\paragraph{On the premises.}
The electron is taken as massless, and the amplitude for $n\ge2$ photons is computed at tree level, at order $e^n$. Units are $\hbar=c=1$, the electron's charge $e$ obeys $e^2=4\pi\alpha$, the metric is $(+,-,-,-)$, and $\hat a=\gamma^\mu a_\mu$. A vertex is $-\mathrm{i}e\gamma^\mu$, a fermion propagator with momentum $P$ along the arrow is $\mathrm{i}\hat P/P^2=\mathrm{i}\hat P^{-1}$, and the diagrams add up to $\mathrm{i}\mathcal M$. All momenta and helicities are counted as outgoing, with $p$ for the electron, $q$ for the positron and $k_j$ for the photons:
\begin{equation}\label{eq:cons}
p+q+\sum_{j=1}^n k_j=0 .
\end{equation}
The momenta are real and null, no two are proportional, and no propagator is on shell. By crossing, an incoming particle is an outgoing antiparticle of reversed momentum and helicity. The annihilation of an electron of momentum $\ell$ with a positron of momentum $\bar\ell$ therefore has $q=-\ell$ and $p=-\bar\ell$.

\paragraph{On where the spinors come from.}
With the Pauli matrices $\vec\sigma$, put $\sigma^\mu=(1,\vec\sigma)$ and $\bar\sigma^\mu=(1,-\vec\sigma)$. In the chiral basis
\begin{equation}
\gamma^\mu=\begin{pmatrix}0&\sigma^\mu\\ \bar\sigma^\mu&0\end{pmatrix},
\qquad
\hat k=\begin{pmatrix}0&k^0-\vec k\cdot\vec\sigma\\ k^0+\vec k\cdot\vec\sigma&0\end{pmatrix}.
\end{equation}
The lower block $K=k^0+\vec k\cdot\vec\sigma$ has determinant $k^2$, and the upper block is its adjugate. For null $k$ the matrix $K$ has rank one, so $K=\lambda\tilde\lambda^{T}$ with two-component columns $\lambda$ and $\tilde\lambda$. Define
\begin{equation}
\begin{aligned}
|k\rangle&=(0,0,\lambda_1,\lambda_2)^T, &\qquad \langle k|&=(0,0,-\lambda_2,\lambda_1),\\
|k]&=(-\tilde\lambda_2,\tilde\lambda_1,0,0)^T, &\qquad [k|&=(\tilde\lambda_1,\tilde\lambda_2,0,0).
\end{aligned}
\end{equation}
Multiplying out the columns and rows reproduces both blocks:
\begin{equation}\label{eq:comp}
\hat k=|k\rangle[k|+|k]\langle k| .
\end{equation}
For $k^0>0$ and polar angles $\theta,\varphi$, take $\lambda=\sqrt{2k^0}\,(\cos\frac\theta2,\ \mathrm{e}^{\mathrm{i}\varphi}\sin\frac\theta2)^T$ and $\tilde\lambda=\lambda^*$. This $\lambda$ has spin $+\frac12$ along $\vec k$, and the two nonzero entries of $|k]$ form the orthogonal spin state. In terms of Dirac spinors of helicity $\pm$, then, $|k\rangle=u_+=v_-$, $|k]=u_-=v_+$, $[k|=\bar u_+$ and $\langle k|=\bar u_-$. For $k^0<0$, take the $\lambda$ and $\tilde\lambda$ of $-k$ and multiply each by $\mathrm{i}$. This preserves \eqref{eq:comp} and contributes a phase to the amplitude.

\paragraph{On the brackets.}
Mixed products such as $\langle a|b]$ vanish, because the row and the column occupy different components. The other products are antisymmetric:
\begin{equation}
\langle ab\rangle=\lambda_{a1}\lambda_{b2}-\lambda_{a2}\lambda_{b1},
\qquad
[ab]=\tilde\lambda_{a2}\tilde\lambda_{b1}-\tilde\lambda_{a1}\tilde\lambda_{b2}.
\end{equation}
Hence $\langle kk\rangle=[kk]=0$, and by \eqref{eq:comp} $\hat k$ annihilates all four of its own spinors. Expanding $\det(K_a+K_b)=(a+b)^2$ gives
\begin{equation}\label{eq:mod}
\langle ab\rangle[ba]=2a\cdot b\equiv s_{ab},
\qquad
|\langle ab\rangle|^2=|[ab]|^2=|s_{ab}| .
\end{equation}
The second statement uses real momenta, for which $[ba]=\pm\langle ab\rangle^*$, with the minus sign when the two energies have opposite signs.

\paragraph{On the Fierz identity.}
The algebra behind \eqref{eq:comp} did not require $k$ to be real. Apply it to the complex null vector $w$ whose lower block is $\lambda_a\tilde\lambda_b^T$, so that $\hat w=|a\rangle[b|+|b]\langle a|$. The term $|b]\langle a|$ is the upper block $\sigma^\nu w_\nu$, whence $\langle a|\gamma^\mu|b]=\mathrm{tr}(\bar\sigma^\mu\sigma^\nu)\,w_\nu=2w^\mu$. Contraction with $\gamma_\mu$ yields
\begin{equation}\label{eq:fierz}
\langle a|\gamma^\mu|b]\,\gamma_\mu=2\bigl(|a\rangle[b|+|b]\langle a|\bigr).
\end{equation}

\paragraph{On the polarisation vectors.}
For an outgoing photon choose a null reference momentum $r$ that is not proportional to $k$, and set
\begin{equation}
\epsilon_+^\mu(k,r)=\frac{\langle r|\gamma^\mu|k]}{\sqrt2\,\langle rk\rangle},
\qquad
\epsilon_-^\mu(k,r)=\frac{\langle k|\gamma^\mu|r]}{\sqrt2\,[kr]} .
\end{equation}
Equation \eqref{eq:fierz} turns these into
\begin{equation}\label{eq:eps}
\hat\epsilon_+=\sqrt2\,\frac{|r\rangle[k|+|k]\langle r|}{\langle rk\rangle},
\qquad
\hat\epsilon_-=\sqrt2\,\frac{|k\rangle[r|+|r]\langle k|}{[kr]} .
\end{equation}
Both vectors are orthogonal to $k$, because $\hat k$ annihilates its own spinors. For $k^0>0$ they are complex conjugates of each other, and \eqref{eq:eps} gives the normalisation $\epsilon_+\cdot\epsilon_-=[rk]/[kr]=-1$. To identify the helicity, put $\vec k$ along $+z$ and $\vec r$ along $-z$. Then $\epsilon_+=-(0,1,-\mathrm{i},0)/\sqrt2$, the complex conjugate of the vector of helicity $+1$. The conjugation that an outgoing photon requires is thus already included.

\paragraph{On changing the reference.}
The columns $\lambda_r$ and $\lambda_k$ form a basis, so a second reference has $\lambda_{r'}=x\lambda_r+y\lambda_k$, with $x=\langle r'k\rangle/\langle rk\rangle$ and $y=\langle rr'\rangle/\langle rk\rangle$. Inserting this and using $\langle k|\gamma^\mu|k]=2k^\mu$ gives
\begin{equation}\label{eq:shift}
\epsilon_+^\mu(k,r')-\epsilon_+^\mu(k,r)=\frac{\sqrt2\,\langle rr'\rangle}{\langle rk\rangle\langle r'k\rangle}\,k^\mu .
\end{equation}
The same argument with $\tilde\lambda$ shows that $\epsilon_-$ also shifts by a multiple of $k$.

\paragraph{On the diagrams to be summed.}
There is one open fermion line, and an internal photon would close a loop. The tree diagrams are therefore the $n!$ orderings $\rho$ of the photons along that line. Each contains $2n-1$ gamma matrices, and each gamma matrix exchanges upper and lower components. Chains of the forms $\langle p|\cdots|q\rangle$ and $[p|\cdots|q]$ consequently vanish: the two fermions must have opposite helicities. Take the electron negative and the positron positive. The vertices and propagators supply $(-\mathrm{i}e)^n\,\mathrm{i}^{n-1}=-\mathrm{i}e^n$, so
\begin{equation}\label{eq:T}
\mathcal M=-e^nT,\qquad
T=\sum_\rho\langle p|\hat\epsilon_{\rho(1)}\hat P_1^{-1}\hat\epsilon_{\rho(2)}\cdots\hat P_{n-1}^{-1}\hat\epsilon_{\rho(n)}|q],
\end{equation}
where $P_m=p+k_{\rho(1)}+\dots+k_{\rho(m)}$. Equation \eqref{eq:T} also fixes our convention for the overall sign of the two-fermion state.

\paragraph{On why each photon may have its own reference.}
By \eqref{eq:shift} it suffices to show that $T$ vanishes when one photon's polarisation is replaced by its momentum $k$. Fix the order of the other $n-1$ photons and insert $\hat k$ at every position. At the left end, in the interior and at the right end one has, respectively,
\begin{equation}
\begin{gathered}
\langle p|\hat k\,(\hat p+\hat k)^{-1}=\langle p|,\\
\hat P^{-1}\hat k\,(\hat P+\hat k)^{-1}=\hat P^{-1}-(\hat P+\hat k)^{-1},\\
(-\hat q-\hat k)^{-1}\hat k\,|q]=-|q].
\end{gathered}
\end{equation}
Each follows by writing $\hat k$ as a difference of the adjacent fermion momenta and using $\langle p|\hat p=0$ or $\hat q|q]=0$ at the ends. Let $D_m$ be the chain of the other photons in which $k$ is added to the momentum of every propagator to the right of vertex $m$. The insertions sum to
\begin{equation}
D_1+\sum_{m=1}^{n-2}(D_{m+1}-D_m)-D_{n-1}=0 .
\end{equation}
The other polarisations were arbitrary, so the references can be changed one photon at a time. Since the cancellation is between diagrams, a given photon must keep the same reference throughout one amplitude.

\paragraph{On the vanishing for equal helicities.}
If all photons are positive, give each the reference $p$. If all are negative, give each the reference $q$. Equation \eqref{eq:eps} shows that
\begin{equation}\label{eq:kill}
\langle p|\hat\epsilon_+(k,p)=0,\qquad \hat\epsilon_-(k,q)|q]=0 .
\end{equation}
Every diagram then vanishes, at its first vertex in one case and at its last in the other. For the chain $[p|\cdots|q\rangle$ the same holds with the two references exchanged. Thus
\begin{equation}\label{eq:zero}
\mathcal M(+,\dots,+)=\mathcal M(-,\dots,-)=0 .
\end{equation}

\paragraph{On organising the diagrams with one negative photon.}
Let photon $i$ be negative and all others positive with reference $p$, and write $j$ for $k_j$ inside brackets. By \eqref{eq:kill}, a diagram vanishes unless photon $i$ stands next to $\langle p|$. The remaining $(n-1)!$ orderings can be built up from the other end of the line.

For a set $S$ of positive photons put $Q_S=q+\sum_{j\in S}k_j$. By \eqref{eq:cons}, the propagator to the left of these photons carries momentum $-Q_S$. Let $J(S)$ be the part of the chain from that propagator to $|q]$, summed over all orderings of $S$. Sorting the orderings by their leftmost photon gives
\begin{equation}\label{eq:rec}
J(S)=-\frac{\hat Q_S}{Q_S^2}\sum_{j\in S}\hat\epsilon_+(k_j,p)\,J(S\setminus j),
\qquad J(\emptyset)=|q] .
\end{equation}

\paragraph{On why the sum becomes a product.}
The solution of \eqref{eq:rec} is
\begin{equation}\label{eq:J}
J(S)=C_S\,\frac{\hat Q_S|p\rangle}{\langle qp\rangle},
\qquad
C_S=\prod_{j\in S}f_j,
\qquad
f_j=\frac{\sqrt2\,\langle pq\rangle}{\langle pj\rangle\langle qj\rangle}.
\end{equation}
The proof is by induction on the size of $S$. The empty set satisfies \eqref{eq:J} because $\hat q|p\rangle=|q]\langle qp\rangle$. Suppose that every $S\setminus j$ does. The column $\hat Q_{S\setminus j}|p\rangle$ is of the square type, so the term $|p\rangle[j|$ of $\hat\epsilon_+$ acts on it and the other term gives zero. Since $[j|\hat k_j=0$, the missing momentum $k_j$ may be restored:
\begin{equation}
\hat\epsilon_+(k_j,p)\,\hat Q_{S\setminus j}|p\rangle
=\frac{\sqrt2}{\langle pj\rangle}\,|p\rangle\,[j|\hat Q_S|p\rangle .
\end{equation}
With $C_{S\setminus j}=C_S/f_j$, the factors $\sqrt2$ and $\langle pj\rangle$ cancel, and \eqref{eq:rec} becomes
\begin{equation}\label{eq:step}
J(S)=C_S\,\frac{\hat Q_S|p\rangle}{\langle qp\rangle}
\left(-\frac{1}{Q_S^2\,\langle pq\rangle}\sum_{j\in S}\langle qj\rangle[j|\hat Q_S|p\rangle\right).
\end{equation}
Now $\langle qj\rangle[j|=\langle q|\hat k_j$ and $\langle q|\hat q=0$, so
\begin{equation}
\sum_{j\in S}\langle qj\rangle[j|\hat Q_S|p\rangle
=\langle q|(\hat Q_S-\hat q)\hat Q_S|p\rangle
=Q_S^2\,\langle qp\rangle .
\end{equation}
The parenthesis in \eqref{eq:step} equals one, which proves \eqref{eq:J}. The sum over the leftmost photon has produced the factor $Q_S^2$ that cancels the propagator's denominator.

\paragraph{On closing the line.}
Let $S$ contain all photons except $i$. Then $Q_S=-p-k_i$, and with any admissible reference $r$ for photon $i$,
\begin{equation}
\hat Q_S|p\rangle=|i]\langle pi\rangle,
\qquad
\langle p|\hat\epsilon_-(k_i,r)=\frac{\sqrt2\,\langle pi\rangle}{[ir]}\,[r| .
\end{equation}
In the product the reference drops out through $[ri]/[ir]=-1$:
\begin{equation}
T=\langle p|\hat\epsilon_-(k_i,r)\,J(S)
=\frac{\sqrt2\,\langle pi\rangle^2}{\langle pq\rangle}\prod_{j\ne i}f_j .
\end{equation}
Multiplying numerator and denominator by $\langle pi\rangle\langle qi\rangle$ extends the product to all photons and gives the Kleiss--Stirling amplitude
\begin{equation}\label{eq:KS}
\mathcal M(p^-,q^+;\,i^-,\text{others}^+)
=-(\sqrt2\,e)^n\,
\frac{\langle pq\rangle^{n-2}\,\langle pi\rangle^3\,\langle qi\rangle}
{\prod_{j=1}^n\langle pj\rangle\langle qj\rangle}.
\end{equation}
Its phase depends on the spinor conventions. Its modulus follows from \eqref{eq:mod}:
\begin{equation}\label{eq:sq}
|\mathcal M|^2=(2e^2)^n\,
\frac{|s_{pq}|^{n-2}\,|s_{pi}|^3\,|s_{qi}|}{\prod_{j=1}^n|s_{pj}\,s_{qj}|}.
\end{equation}

\paragraph{On the other helicity assignments.}
By \eqref{eq:comp} and \eqref{eq:eps}, the numerator of each chain is a sum of products of $2n$ brackets. Reading it backwards reverses every bracket, an even number of sign changes. It also turns $[p|\cdots|q\rangle$ into $\langle q|\cdots|p]$, with the $n-1$ propagator momenta opposite to those that \eqref{eq:T} prescribes for that chain. The amplitude for $(p^+,q^-)$ is therefore $(-1)^{n-1}$ times \eqref{eq:KS} with $p$ and $q$ exchanged, which amounts to
\begin{equation}\label{eq:flip}
\langle pi\rangle^3\langle qi\rangle\ \longrightarrow\ -\langle qi\rangle^3\langle pi\rangle .
\end{equation}
The cube belongs to the fermion whose outgoing helicity has the same sign as that of photon $i$.

Exchanging angle and square spinors leaves \eqref{eq:comp} unchanged and sends $\hat\epsilon_\pm$ to $-\hat\epsilon_\mp$. Reversing all helicities thus gives $(-1)^n$ times the same expression with square brackets, and the same modulus. These rules cover every assignment in which at most one photon differs from the rest, hence all assignments for $n=2$ and $n=3$.

\paragraph{On two photons.}
The chain $\langle p|\cdots|q]$ describes an incoming electron of negative helicity and an incoming positron of positive helicity. Let $\theta$ be the angle between the electron and photon 1 in the centre-of-mass frame. With $s=s_{pq}$, momentum conservation gives
\begin{equation}
\begin{aligned}
t&=(\ell-k_1)^2=s_{q1}=s_{p2}=-\tfrac s2(1-\cos\theta),\\
u&=(\ell-k_2)^2=s_{q2}=s_{p1}=-\tfrac s2(1+\cos\theta).
\end{aligned}
\end{equation}
The denominator of \eqref{eq:sq} is $t^2u^2$, and the numerator is $u^3t$ for $i=1$ and $t^3u$ for $i=2$. Therefore
\begin{equation}\label{eq:two}
|\mathcal M(1^-,2^+)|^2=4e^4\,\frac ut,
\qquad
|\mathcal M(1^+,2^-)|^2=4e^4\,\frac tu .
\end{equation}
By \eqref{eq:flip}, reversing the fermion helicities exchanges these two values. The other twelve of the sixteen assignments vanish, eight by the fermion helicity rule and four by \eqref{eq:zero}. Summing over final helicities and averaging over the four initial ones gives
\begin{equation}\label{eq:avg}
\overline{|\mathcal M|^2}
=\frac14\cdot2\cdot4e^4\left(\frac tu+\frac ut\right)
=2e^4\left(\frac tu+\frac ut\right).
\end{equation}
The two-body cross section for massless particles is then
\begin{equation}\label{eq:ds}
\frac{d\sigma}{d\Omega}=\frac{\overline{|\mathcal M|^2}}{64\pi^2s}
=\frac{\alpha^2}{s}\,\frac{1+\cos^2\theta}{1-\cos^2\theta}.
\end{equation}
The photons are identical, so each event is counted once by calling the photon in the forward hemisphere photon 1. For the acceptance $|\cos\theta|\le c_0<1$, integration over $0\le\cos\theta\le c_0$ and the azimuth gives
\begin{equation}\label{eq:sig}
\sigma=\frac{2\pi\alpha^2}{s}\left(\ln\frac{1+c_0}{1-c_0}-c_0\right).
\end{equation}

\paragraph{A numerical illustration.}
Take $\sqrt s=10$ GeV and $\cos\theta=0.6$, so that $u/t=4$. Equation \eqref{eq:two} gives $|\mathcal M|^2/e^4=16$ for the photon helicities $(-,+)$ and $1$ for $(+,-)$.

Which photon helicities dominate at a given angle? The plot shows the two values \eqref{eq:two} for an incoming electron of negative helicity, together with the spin average \eqref{eq:avg}, as functions of $\cos\theta$; none of them depends on $s$, and the vertical line marks $\cos\theta=0.6$. The two assignments are mirror images that meet the average at its minimum, $\theta=\pi/2$, and elsewhere the one with the negative photon in the electron's forward hemisphere dominates, the more strongly the closer the photons are to the beam axis.

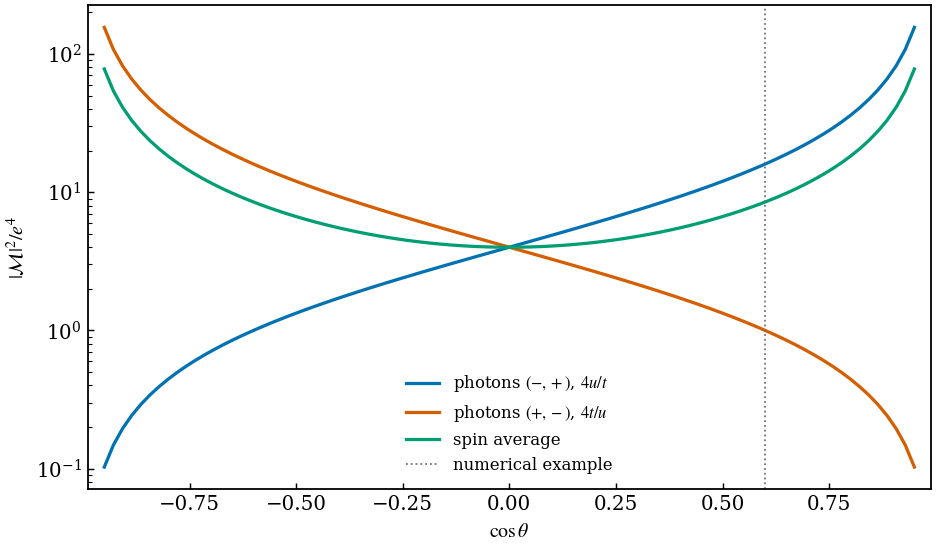

For a check that does not use the recursion, put the electron along $+z$ and the photons in the $xz$ plane. For helicities $h_1,h_2=\pm1$ take the transverse vectors
\begin{equation}
\epsilon_1=\frac{(0,\cos\theta,-\mathrm{i}h_1,-\sin\theta)}{\sqrt2},
\qquad
\epsilon_2=\frac{(0,-\cos\theta,-\mathrm{i}h_2,\sin\theta)}{\sqrt2}.
\end{equation}
Multiplying out the two diagrams of \eqref{eq:T} as $4\times4$ matrices gives $|\mathcal M|^2/e^4=16$ and $1$ for the same two assignments, and zero for equal photon helicities. The spin average of the matrix result is $8.50\,e^4$, equal to the value of \eqref{eq:avg}. With $\alpha=1/137.04$, and a factor $(\hbar c)^2$ to restore units, \eqref{eq:ds} gives $d\sigma/d\Omega=0.441$ nb/sr. For $c_0=0.9$, \eqref{eq:sig} gives the massless tree-level cross section $\sigma=2.66$ nb.